Margin comments on the Stripp–Kirkwood correction

The statement. A rigid asymmetric top with rotational constants A, B, C and symmetry number σ has, as T → ∞ at fixed A, B, C, the rotational partition function

q = q_cl [1 + Δ/kT + O(1/T²)],   q_cl = (1/σ) √(π(kT)³/(ABC)),   (1)

Δ = [2(A + B + C) − AB/C − BC/A − CA/B]/12.   (2)

The comments below turn the quantum trace into the value of a diffusion kernel at one point and expand that value in powers of 1/T.

On the premises. The molecule is rigid, free of external fields, in one nondegenerate, totally symmetric vibrational and electronic state, and in rotational equilibrium at temperature T. Put β = 1/kT, with k the Boltzmann constant. The principal axes a, b, c are numbered 1, 2, 3 and form a right-handed frame. The constants are energies, (A₁, A₂, A₃) = (A, B, C) with Aᵢ = ħ²/(2Iᵢ), and all three moments of inertia Iᵢ are positive and finite. With the body-fixed angular momentum measured in units of ħ,

H = AJ₁² + BJ₂² + CJ₃²,   [J₁, J₂] = −iJ₃ and cyclically.   (3)

The zero of energy is the level J = 0. Nuclear exchange symmetry is set aside until the comment on σ.

On what the trace counts. Wave functions are functions of the rotation R that carries the space frame into the body frame. A basis is |J, K, M⟩ with J = 0, 1, 2, …, where the body projection K and the space projection M each run from −J to J. H mixes the values of K and does not act on M, so

Z = Tr exp(−βH) = Σ_J (2J + 1) Σ_τ exp(−βE_Jτ),   (4)

where τ labels the 2J + 1 eigenvalues at given J and M. A trace is independent of the basis, and we shall evaluate it in the basis of orientations, where the eigenvalues are not needed.

On coordinates for the orientation. Describe a rotation by the angle φ about the unit vector n by the vector x = 2n tan(φ/2). This covers all rotations except the half-turns, a set of measure zero. The quaternion of the rotation is proportional to (1, x/2), and multiplying two quaternions gives the vector of the product R(x)R(y):

x∘y = (x + y + ½ x×y)/(1 − ¼ x·y).

A small turn by the angle t about body axis i is a multiplication from the right with y = t eᵢ. To first order in t it changes x by t(eᵢ + ½ x×eᵢ + ¼ xᵢx). Angular momentum generates these turns, so Jᵢ = −iXᵢ with

Xᵢ = ∂ᵢ + ½Λᵢ + ¼xᵢD.   (5)

Here ∂ᵢ = ∂/∂xᵢ, D = x·∇, and Λ₁ = x₃∂₂ − x₂∂₃, with Λ₂ and Λ₃ following cyclically. No expansion in x has been made in (5).

On where the commutators are. Sort [X₁, X₂] by the degree of its coefficients in x:

degree 0: ½[∂₁, Λ₂] + ½[Λ₁, ∂₂] = ∂₃,
degree 1: ¼[Λ₁, Λ₂] + ¼[∂₁, x₂D] + ¼[x₁D, ∂₂] = ½Λ₃,
degree 2: ⅛[Λ₁, x₂D] + ⅛[x₁D, Λ₂] = ¼x₃D,
degree 3: [¼x₁D, ¼x₂D] = 0.

The sum is X₃. Hence [J₁, J₂] = −X₃ = −iJ₃, with the sign stated in (3). The three ∂ᵢ commute among themselves, so the last two terms of (5) are what supplies the angular momentum algebra. An expansion in those terms is an expansion in the effect of the commutators.

On the measure. The vector field in Xᵢ has divergence xᵢ. For the weight w = (1 + |x|²/4)⁻² one finds Xᵢ ln w = −xᵢ. The two cancel, so the volume element w d³x is invariant under the turns and each Jᵢ is Hermitian with respect to it. The total volume is

∫ w d³x = 4π ∫₀^∞ r² (1 + r²/4)⁻² dr = 8π²,

and w = 1 at the identity x = 0.

On why one point suffices. H commutes with rotations of the space frame, R → R₀R, and the invariant measure of the rotation group is unchanged by them too. The kernel of exp(−βH) between R and R′ is therefore a function G of the relative rotation R′⁻¹R. On the diagonal this is the identity, whatever R is, and integration over R gives

Z = 8π² G(0, β).   (6)

Since H = −Σ AᵢXᵢ², the kernel obeys the Bloch equation

∂G/∂β = Σ AᵢXᵢ² G,   G(x, 0) = δ³(x).   (7)

The delta function needs no extra factor, because w(0) = 1.

On the small parameter. Rescale x → εx and β → ε²β, which preserves the form of a diffusion equation. The three terms of (5) scale as ε⁻¹, ε⁰ and ε. Thus Σ AᵢXᵢ² = L₀ + L₁ + … + L₄, where Lₙ scales as εⁿ⁻². Squaring (5), with [∂ᵢ, Λᵢ] = 0 and [∂ᵢ, xᵢD] = D + xᵢ∂ᵢ (no sum over i), gives

L₀ = Σ Aᵢ∂ᵢ²,

L₁ = Σ AᵢΛᵢ∂ᵢ = (B − C)x₁∂₂∂₃ + (C − A)x₂∂₃∂₁ + (A − B)x₃∂₁∂₂,

L₂ = ¼ Σ Aᵢ(Λᵢ² + Pᵢ),   Pᵢ = 2xᵢD∂ᵢ + D + xᵢ∂ᵢ.   (8)

Write G = G₀ + G₁ + G₂ + …, with Gₙ scaling as εⁿ⁻³. Equal powers of ε in (7) give

(∂/∂β − L₀)G₀ = 0,
(∂/∂β − L₀)G₁ = L₁G₀,
(∂/∂β − L₀)G₂ = L₂G₀ + L₁G₁,   (9)

and so on. G₀ carries the delta function at β = 0, and the others start from zero. By the scaling, Gₙ(0, β) is proportional to β^((n − 3)/2). Under x → −x the operator Lₙ takes the factor (−1)ⁿ, and by induction so does Gₙ. The odd orders therefore vanish at x = 0, and the corrections to Z go in whole powers of β.

On the meaning of the series. With A, B, C positive, H is a Laplace operator on a compact manifold without boundary, the rotation group. The heat-kernel theorem of Minakshisundaram and Pleijel then applies. As β → 0, the diagonal kernel has an asymptotic expansion whose coefficients are those of the local expansion, and this expansion may be differentiated term by term. Between two distinct fixed points the kernel vanishes faster than any power of β. Stopping at G₂ thus leaves a relative remainder O(β²).

On the leading term. The first equation of (9) describes free diffusion with coefficients A, B, C along the three axes:

G₀(x, β) = (4πβ)^(−3/2) (ABC)^(−1/2) exp(−Σ xᵢ²/(4βAᵢ)).   (10)

By (6) it contributes

Z₀ = 8π² G₀(0, β) = √(π/(β³ABC)).

This equals the classical phase-space integral, 8π²(2π)⁻³ ∫ d³j exp(−β Σ Aᵢjᵢ²), in which the components jᵢ are ordinary numbers.

On the term that drops out. Each derivative ∂ᵢ of (10) brings down the factor −xᵢ/(2βAᵢ). Therefore

L₁G₀ = [x₁x₂x₃/(4β²)] [(B − C)/(BC) + (C − A)/(CA) + (A − B)/(AB)] G₀.

The second bracket is (1/C − 1/B) + (1/A − 1/C) + (1/B − 1/A) = 0. So G₁ vanishes at every x. This is more than parity gave, and it removes L₁G₁ from the equation for G₂.

On the second-order term as a Gaussian average. Duhamel's formula solves the last equation of (9). At the origin it reads

G₂(0, β) = ∫₀^β ds ∫ d³x G₀(x, β − s) L₂G₀(x, s).   (11)

Put s = βu, with u between 0 and 1. Adding the exponents of the two Gaussians gives

G₀(x, β − s) G₀(x, s) = G₀(0, β) p(x),

where p is a normalised Gaussian in which the xᵢ are independent, with zero mean and

⟨xᵢ²⟩ = 2βAᵢu(1 − u),   ⟨xᵢ⁴⟩ = 3⟨xᵢ²⟩².   (12)

The ratio G₂(0, β)/G₀(0, β) is then an average over p followed by the integral β∫₀¹ du. The two parts of L₂ are taken in turn.

On the part containing Λᵢ². From (10),

Λ₁G₀(x, s) = ½[(B − C)/(BC)] (x₂x₃/s) G₀(x, s).

The vector field in Λ₁ has no divergence, so one factor Λ₁ can be moved onto the other Gaussian in (11) with a change of sign. Divided by G₀(0, β), the space integral containing Λ₁² becomes

−[(B − C)/(BC)]² ⟨x₂²⟩⟨x₃²⟩/(4β²u(1 − u)) = −[(B − C)²/(BC)] u(1 − u).

The integral of u(1 − u) from 0 to 1 is 1/6. With the factor A/4 from (8), and with the two cyclic partners, this part contributes

−¼(β/6) [A(B − C)²/(BC) + B(C − A)²/(CA) + C(A − B)²/(AB)].   (13)

On the part containing Pᵢ. Define yᵢ = xᵢ²/(2sAᵢ) and Y = y₁ + y₂ + y₃. Acting on G₀(x, s), the operator xᵢ∂ᵢ gives the factor −yᵢ, D gives −Y, and xᵢD∂ᵢ gives −yᵢ(1 − Y). Hence

PᵢG₀ = (2yᵢY − 3yᵢ − Y) G₀.

By (12), ⟨yᵢ⟩ = 1 − u and ⟨Y⟩ = 3(1 − u). In ⟨yᵢY⟩ there is one fourth moment and two products of second moments, so ⟨yᵢY⟩ = (3 + 1 + 1)(1 − u)². The average of the bracket is 2[5(1 − u)² − 3(1 − u)], whose integral over u is 2(5/3 − 3/2) = 1/3. With the factors Aᵢ/4, this part contributes

(β/12)(A + B + C).   (14)

On the sum. Expand A(B − C)²/(BC) = A(B/C − 2 + C/B), and likewise its partners. Each of the ratios AB/C, BC/A and CA/B appears twice, so (13) equals

(β/12)(A + B + C − AB/C − BC/A − CA/B).

Adding (14) gives βΔ with Δ as in (2), and so

Z = Z₀ [1 + βΔ + O(β²)].   (15)

On the symmetry number. Let σ rotations g of the molecule, the identity included, permute identical nuclei. Each acts as R → Rg, together with a permutation of the nuclear spins, and commutes with H. The Pauli principle inserts into the trace a projector, which is the average of these σ operations with their signs. Define q as the projected trace divided by the number of nuclear spin states. Then

q = (1/σ) Σ_g c_g 8π² G(g, β).

Here c_g is the signed trace of the spin permutation divided by the number of spin states. It is 1 for the identity and at most 1 in magnitude otherwise. For g other than the identity, G(g, β) is a kernel between distinct points and vanishes faster than any power of β. Thus q and Z/σ have the same asymptotic series, and (15) becomes (1). The coefficient Δ does not depend on σ or on the nuclear spins.

On the special cases. For a symmetric top with B = C, equation (2) gives Δ = (4B − B²/A)/12. For one with A = B it gives Δ = (4B − B²/C)/12. For a spherical top, (13) is zero and Δ = B/4. The last case can be checked from the levels BJ(J + 1), since (4) becomes

Z = exp(βB/4) Σ_J 4(J + ½)² exp(−βB(J + ½)²).

By Poisson summation the sum equals √π (βB)^(−3/2), up to terms that vanish faster than any power of β. Expanding the prefactor gives 1 + B/(4kT), as required.

On the sign. With rᵢ = 1/Aᵢ, which is proportional to Iᵢ, equation (2) can be written

Δ = (ABC/12) [r₁(r₂ + r₃ − r₁) + r₂(r₃ + r₁ − r₂) + r₃(r₁ + r₂ − r₃)].

For masses m at coordinates z along axis 3, I₁ + I₂ − I₃ = 2Σ mz² ≥ 0, and similarly for the other axes. The three inner brackets are therefore non-negative, and their sum is positive. Hence Δ > 0: at sufficiently high temperature the classical formula underestimates q. For a planar molecule lying in the plane of axes 1 and 2, r₃ = r₁ + r₂. The square bracket reduces to 4r₁r₂, and

Δ = C/3   (planar top).   (16)

On the thermodynamic reading. Equation (1) gives ln q = ln q_cl + βΔ + O(β²). Per molecule, the rotational free energy is F = −kT ln q = F_cl − Δ + O(1/T), and the mean energy is U = −∂ ln q/∂β = 3kT/2 − Δ + O(1/T). Both are lowered by the same constant. It cancels in the entropy S = (U − F)/T, whose correction is O(1/T²).

A numerical illustration. Take a model process-gas molecule, a planar near-oblate ring, in a jet at T = 10 K. Its rotational populations are assumed to be thermal, and its assumed constants are A/h = 9.5 GHz and B/h = 9.0 GHz. It is also assumed to have no symmetry rotation besides the identity, so that σ = 1 and q = Z. The numbers that follow belong to this model.

Planarity fixes C/h = 4.622 GHz, to be compared with kT/h = 208.4 GHz. Equations (2) and (16) both give Δ/h = 1.541 GHz, so that Δ/kT = 0.007393.

For comparison, evaluate (4) directly. With K the projection on axis 3, the matrix elements of (3) are

⟨K|H|K⟩ = ½(A + B)[J(J + 1) − K²] + CK²,

⟨K + 2|H|K⟩ = ¼(A − B) √([J(J + 1) − K(K + 1)][J(J + 1) − (K + 1)(K + 2)]),

together with the transposed elements. We diagonalise these matrices up to J = 30. Since C is the smallest constant, every level satisfies E_Jτ ≥ CJ(J + 1). The omitted part of (4) is therefore bounded by the sum of (2J + 1)² exp(−βCJ(J + 1)) over J > 30, which is 1.5 × 10⁻⁶. The three values are

classical, q_cl: 268.186
corrected, q_cl(1 + Δ/kT): 270.168
sum over levels: 270.182

The sum over levels exceeds the classical value by 0.744 %, and the Stripp–Kirkwood term predicts 0.739 %. The remainder is 4.9 × 10⁻⁵ times q_cl, less than a hundredth of the first-order correction.

The comparison of (1) with the sum (4) can be carried to temperatures at which the correction is large: the figure shows the three values for the same A, B and C, in a range so cold that the levels with J ≤ 3 suffice. Below about T = C/k = 0.22 K the expansion fails, since the sum tends to 1, the contribution of J = 0, while both formulas fall to zero. Above that temperature the corrected curve approaches the sum over levels, and the classical one stays visibly below it.

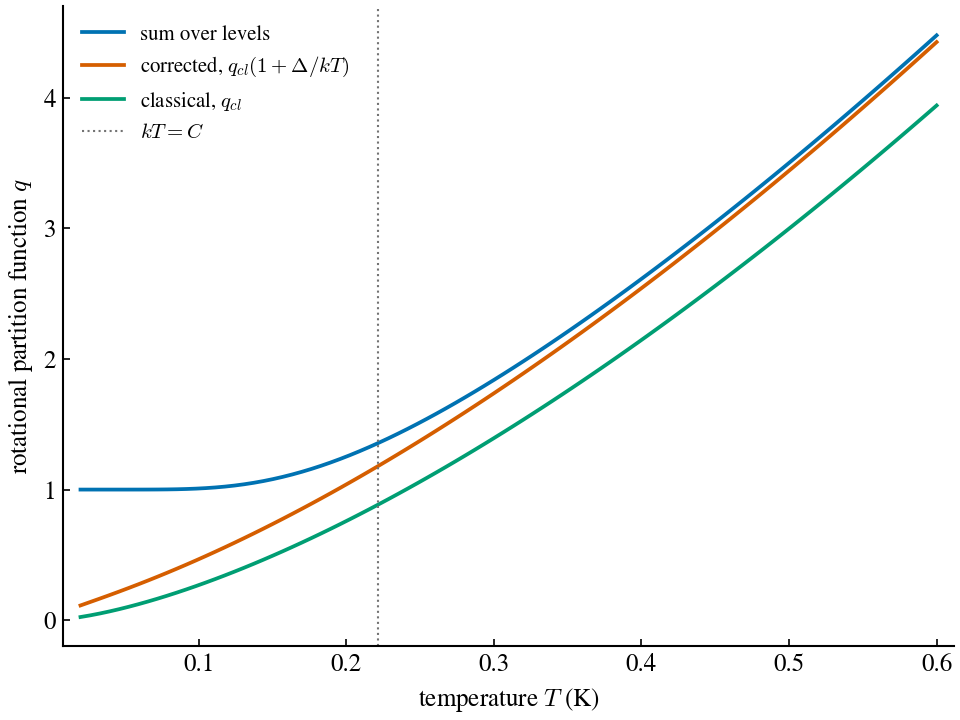

